# Low-temperature thermodynamics of methane spin modifications

**Result.** Let each of the four hydrogen nuclei of a tetrahedral methane molecule have $n=2I+1$ spin states, so that $n=2$ for CH$_4$ and $n=3$ for CD$_4$. The molecule has three spin modifications, A, F and E. Their lowest rotational levels are $J=0$, $J=1$ and $J=2$. As $T\to0$, the molar entropy of rotation and nuclear spin is

$$S_\text{eq}=R\ln\frac{n^4+11n^2}{12},\qquad S_\text{fr}=R\ln n^4+\frac R6\left(1-\frac1{n^2}\right)\ln5 .$$

The first holds in full equilibrium, the second for a mixture frozen at its high-temperature composition.

| | A : F : E | $S_\text{eq}(0)$ | $S_\text{fr}(0)$ |
|---|---|---|---|
| CH$_4$ | 5 : 9 : 2 | $R\ln5$ | $R\ln16+\frac18R\ln5$ |
| CD$_4$ | 15 : 54 : 12 | $R\ln15$ | $R\ln81+\frac4{27}R\ln5$ |

**Premises and conventions.**

- The molecules are independent, freely rotating rigid spherical tops in a totally symmetric electronic and vibrational ground state.
- The carbon nucleus has no spin, and the energy does not depend on the hydrogen spins.
- The levels are $E_J=k\theta J(J+1)$, where $\theta$ is the rotational temperature of the isotopologue in question. We write $t=\theta/T$.
- Translation is left out of all thermodynamic functions; nuclear spin is included.
- "Frozen" means that no molecule changes its modification, while the levels within each modification stay in thermal equilibrium.

## Problem 1. Symmetry of the spin functions

Decompose the $n^4$ spin functions under the even permutations of the four nuclei.

**Answer.** The species A occurs $a$ times, each of the two conjugate one-dimensional species E$_a$ and E$_b$ occurs $e$ times, and the three-dimensional species F occurs $f$ times, with

$$a=\frac{n^4+11n^2}{12},\qquad e=\frac{n^4-n^2}{12},\qquad f=\frac{n^4-n^2}{4}.$$

**Solution.** The twelve even permutations form a group isomorphic to the rotation group $T$ of the tetrahedron. It contains the identity, eight threefold rotations (cycles of three nuclei) and three twofold rotations (two simultaneous exchanges).

The character of a permutation is the number of product spin functions that it leaves unchanged. Nuclei in the same cycle must then have the same spin state, which gives $n$ choices per cycle. The identity has four cycles; each of the other permutations has two. The characters are therefore $n^4$, $n^2$ and $n^2$.

The irreducible characters are as follows, with $\omega=e^{2\pi i/3}$:

| | identity | $4C_3$ | $4C_3^2$ | $3C_2$ |
|---|---|---|---|---|
| A | 1 | 1 | 1 | 1 |
| E$_a$ | 1 | $\omega$ | $\omega^2$ | 1 |
| E$_b$ | 1 | $\omega^2$ | $\omega$ | 1 |
| F | 3 | 0 | 0 | $-1$ |

Projection, with $\omega+\omega^2=-1$, gives

$$a=\frac{n^4+8n^2+3n^2}{12},\quad e=\frac{n^4-4n^2+3n^2}{12},\quad f=\frac{3n^4-3n^2}{12}.$$

The dimensions add up correctly: $a+2e+3f=n^4$. For CH$_4$, $(a,e,f)=(5,1,3)$; for CD$_4$, $(a,e,f)=(15,6,18)$.

## Problem 2. Allowed rotational levels

Find the degeneracy of each level $J$ in each modification.

**Answer.** Let $m_A$, $m_E$ and $m_F$ count how often A, the pair E = E$_a$ + E$_b$, and F occur in the body-fixed rotational functions of level $J$. Then

$$g_A=(2J+1)\,a\,m_A,\qquad g_E=(2J+1)\,2e\,m_E,\qquad g_F=(2J+1)\,f\,m_F,$$

$$m_A=\frac{2J+1+8\chi_3+3(-1)^J}{12},\quad m_E=\frac{2J+1-4\chi_3+3(-1)^J}{12},\quad m_F=\frac{2J+1-(-1)^J}{4},$$

where $\chi_3=1,0,-1$ for $J=0,1,2$ modulo 3.

**Solution.** An even permutation must leave the total wave function unchanged, for fermions and bosons alike. An odd permutation turns the labelled tetrahedron into its mirror image. With no tunnelling between the two labelled frameworks, each function $\psi$ in one framework that is invariant under even permutations yields one allowed function $\psi\pm P\psi$. Here $P$ is an odd permutation, and the sign is plus for bosons and minus for fermions. It is therefore enough to count the invariant functions in one framework.

Level $J$ has $2J+1$ space-fixed projections $M$ and $2J+1$ body-fixed projections $K$. The permutations act on the $K$ functions as body-fixed rotations, with character

$$\chi_J(\phi)=\sum_{K=-J}^{J}\cos K\phi=\frac{\sin[(2J+1)\phi/2]}{\sin(\phi/2)} .$$

This is $\chi_3$ at $\phi=2\pi/3$ and $(-1)^J$ at $\phi=\pi$. Projection as in Problem 1 gives the three multiplicities.

It remains to combine rotation with spin:

- A with A gives one invariant, so each rotational A has $a$ spin partners.
- E$_a$ with E$_b$ and E$_b$ with E$_a$ give one invariant each, so each rotational pair E has $2e$ partners.
- F with F contains A once, so each rotational F has $f$ partners.

The factor $2J+1$ for $M$ completes the degeneracies. For CD$_4$ the lowest levels are:

| $J$ | $E_J/k\theta$ | $m_A$ | $m_E$ | $m_F$ | total degeneracy |
|---|---|---|---|---|---|
| 0 | 0 | 1 | 0 | 0 | 15 |
| 1 | 2 | 0 | 0 | 1 | 54 |
| 2 | 6 | 0 | 1 | 1 | 150 |
| 3 | 12 | 1 | 0 | 2 | 357 |
| 4 | 20 | 1 | 1 | 2 | 567 |

The level $J=2$ holds both E and F states, and both enter the equilibrium partition function. For CH$_4$ they number 10 and 15, so that

$$q_\text{eq}(\mathrm{CH_4})=5+9e^{-2t}+25e^{-6t}+\dots$$

## Problem 3. Composition of the hot gas

Find the equilibrium fractions of the modifications as $T\to\infty$.

**Answer.**

$$x_A=\frac a{n^4},\qquad x_F=\frac{3f}{n^4}=\frac34\left(1-\frac1{n^2}\right),\qquad x_E=\frac{2e}{n^4}=\frac16\left(1-\frac1{n^2}\right).$$

**Solution.** In equilibrium the fractions are proportional to the partition functions $q_\Gamma=\sum_J g_\Gamma(J)\,e^{-J(J+1)t}$. By Problem 2, $m_A$, $m_E$ and $m_F$ equal $(2J+1)/12$, $(2J+1)/12$ and $3(2J+1)/12$, apart from remainders of magnitude below 1. The main terms contain the sum $\Sigma_2$, and the remainders are bounded by multiples of $\Sigma_1$:

$$\Sigma_2=\sum_J(2J+1)^2e^{-J(J+1)t},\qquad \Sigma_1=\sum_J(2J+1)e^{-J(J+1)t}.$$

For any fixed $L$, the terms of $\Sigma_1$ with $J\ge L$ add up to at most $\Sigma_2/(2L+1)$, and those with $J<L$ stay bounded. Since $\Sigma_2$ diverges as $t\to0$, the limit superior of $\Sigma_1/\Sigma_2$ is at most $1/(2L+1)$ for every $L$. The ratio therefore tends to zero, and

$$q_A:q_F:q_E\to a:3f:2e .$$

The sum of these weights is $n^4$. For CD$_4$ they are 15 : 54 : 12 out of 81.

## Problem 4. Entropy at zero temperature

Derive $S_\text{eq}(0)$ and $S_\text{fr}(0)$.

**Answer.** They are the two expressions in the opening result.

**Solution.** The molar entropy of independent molecules is $S=-R\sum_i p_i\ln p_i$, where $p_i$ is the probability of the allowed state $i$.

*Equilibrium.* As $T\to0$ all molecules occupy $J=0$, which has $a$ states of equal probability. Hence $S_\text{eq}(0)=R\ln a$.

*Frozen mixture.* Each modification occupies its own lowest level. By Problem 2 the degeneracies are

$$g_A^0=a,\qquad g_F^0=3f,\qquad g_E^0=5\cdot2e=10e .$$

Each state of modification $\Gamma$ has probability $x_\Gamma/g_\Gamma^0$, so

$$S_\text{fr}(0)=R\sum_\Gamma x_\Gamma\ln\frac{g_\Gamma^0}{x_\Gamma}.$$

This includes the mixing entropy $-R\sum_\Gamma x_\Gamma\ln x_\Gamma$. With the fractions of Problem 3, the ratio $g_\Gamma^0/x_\Gamma$ is $n^4$ for A, $n^4$ for F and $5n^4$ for E. Since the fractions add up to 1,

$$S_\text{fr}(0)=R\ln n^4+x_E R\ln5=R\ln n^4+\frac R6\left(1-\frac1{n^2}\right)\ln5 .$$

The term in $\ln5$ comes from the five $M$ states of the $J=2$ level in which the E molecules are held.

## Problem 5. Stored energy and heat capacity

Find the energy of the frozen mixture at $T=0$, and the leading low-temperature heat capacities of both systems.

**Answer.** Relative to $J=0$, the molar energy is

$$U_\text{fr}(0)=\frac52\left(1-\frac1{n^2}\right)R\theta .$$

As $t\to\infty$,

$$\frac{C_\text{eq}}R\to\frac{12f}{a}\,t^2e^{-2t},\qquad \frac{C_\text{fr}}R\to20\left(1-\frac1{n^2}\right)t^2e^{-4t}.$$

**Solution.** The F molecules hold the energy $2k\theta$ each and the E molecules $6k\theta$ each. Thus

$$\frac{U_\text{fr}(0)}{R\theta}=2x_F+6x_E=\left(\frac32+1\right)\left(1-\frac1{n^2}\right).$$

For a set of levels in thermal equilibrium, $U=-R\theta\,d\ln q/dt$. Since $dt/dT=-t^2/\theta$,

$$\frac CR=t^2\,\frac{d^2\ln q}{dt^2}.$$

Let the lowest level have energy $k\theta\varepsilon_0$ and degeneracy $g_0$, and let the next lie higher by $k\theta\Delta$ with degeneracy $g_1$. Then

$$\ln q=-\varepsilon_0t+\ln g_0+\frac{g_1}{g_0}e^{-\Delta t}+\dots,\qquad \frac CR\to\frac{g_1}{g_0}\,\Delta^2t^2e^{-\Delta t}.$$

*Equilibrium.* The first step is $J=0\to1$, with $\Delta=2$ and $g_1/g_0=3f/a$. This gives the factor $12f/a$.

*Frozen mixture.* Each modification has its own first step:

- A: $J=0\to3$, with $\Delta=12$.
- F: $J=1\to2$, with $\Delta=4$ and $g_1/g_0=5f/3f=5/3$.
- E: $J=2\to4$, with $\Delta=14$.

The smallest $\Delta$ dominates as $t\to\infty$. Its contribution has the factor $x_F\cdot\frac53\cdot16=20(1-1/n^2)$.

## Problem 6. CD$_4$ with the fractions 15 : 54 : 12

CD$_4$ is equilibrated at 300 K and then cooled with its modifications frozen. Take an assumed rotational temperature $\theta$ = 4 K. Find:

1. the entropies and the stored energy at $T=0$;
2. the heat capacities at 1 K;
3. the final temperature $T_f$ if the frozen mixture at $T=0$ then converts to equilibrium while the rotors exchange no energy with their surroundings.

**Answer.** The numbers in J/(mol K), J/mol and K are results of this model rotor.

| Quantity | Formula | Value |
|---|---|---|
| $S_\text{eq}(0)$ | $R\ln15$ | 22.5 J/(mol K) |
| $S_\text{fr}(0)$ | $R\ln81+\frac4{27}R\ln5$ | 38.5 J/(mol K) |
| $U_\text{fr}(0)$ | $\frac{20}9R\theta$ | 73.9 J/mol |
| $C_\text{eq}$ at 1 K | full level sum | 0.641 J/(mol K) |
| $C_\text{fr}$ at 1 K | full level sum | 2.66 × 10⁻⁴ J/(mol K) |
| $T_f$ | $U_\text{eq}(T_f)=U_\text{fr}(0)$ | 8.02 K |

**Solution.** *Composition.* At the preparation temperature, the level sums of Problem 3 reproduce the fractions $x_A=15/81$, $x_F=54/81$ and $x_E=12/81$ to within one part in a million. Cooling leaves them unchanged.

*Entropy and energy.* The lowest levels have the degeneracies 15 for A, 54 for F and 60 for E. Therefore

$$\frac{S_\text{fr}(0)}R=\frac{15}{81}\ln81+\frac{54}{81}\ln81+\frac{12}{81}\ln(5\cdot81)=\ln81+\frac4{27}\ln5,$$

$$\frac{U_\text{fr}(0)}{R\theta}=2\cdot\frac{54}{81}+6\cdot\frac{12}{81}=\frac{20}9 .$$

The frozen entropy exceeds the equilibrium value $R\ln15$ by 16.0 J/(mol K). If the mixture converts at $T=0$ in contact with a cold reservoir, it gives up the whole of $U_\text{fr}(0)$ as heat.

The molar entropy of rotation and nuclear spin of CD$_4$ is plotted against temperature for full equilibrium and for the mixture frozen at its high-temperature composition, with $\theta$ = 4 K. Towards $T=0$ the curves level off at the separate values $S_\text{eq}(0)$ and $S_\text{fr}(0)$, while at the warm end they run together.

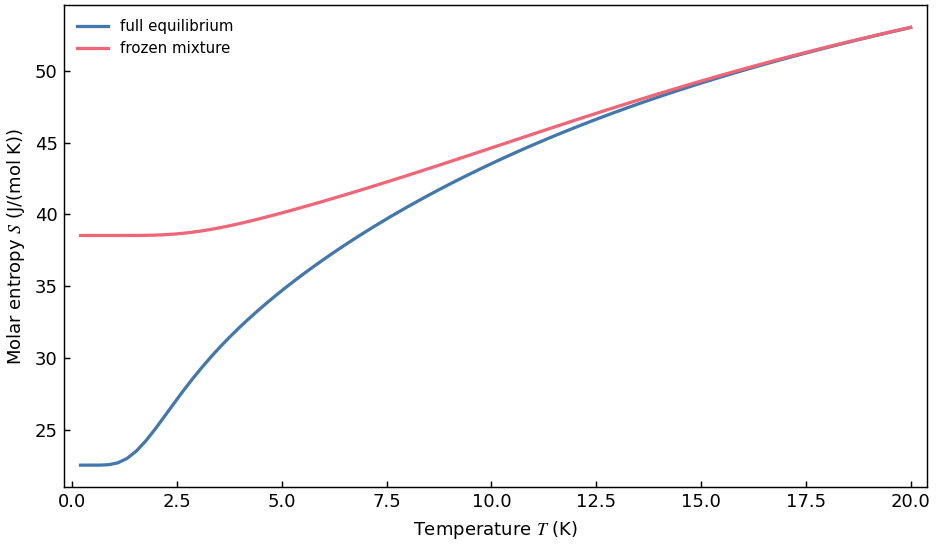

*Heat capacity.* For $n=3$ the leading terms of Problem 5 are

$$\frac{C_\text{eq}}R\to\frac{72}5t^2e^{-2t},\qquad\frac{C_\text{fr}}R\to\frac{160}9t^2e^{-4t}.$$

The values in the table follow from $t^2\,d^2\ln q/dt^2$ with the level sums. For the frozen mixture, the contributions of the modifications are weighted by 15/81, 54/81 and 12/81.

*Conversion without heat exchange.* The energy is conserved, so $t_f=\theta/T_f$ solves

$$-\frac{d\ln q_\text{eq}}{dt}=\frac{20}9,\qquad q_\text{eq}=q_A+q_F+q_E .$$

The left side is the mean of $J(J+1)$. Its derivative with respect to $t$ is minus the variance of $J(J+1)$, so it falls steadily from infinity at $t\to0$ to zero at $t\to\infty$, and there is one root. Numerically, $T_f/\theta$ = 2.01, which does not depend on the assumed $\theta$.

The fractions after conversion are 0.352 for A, 0.578 for F and 0.0696 for E. The final entropy is

$$S_\text{eq}(T_f)=R\left(\ln q_\text{eq}+\frac{20}9t_f\right),$$

which equals 40.6 J/(mol K). It exceeds $S_\text{fr}(0)$ by 2.04 J/(mol K), the entropy produced by the irreversible conversion.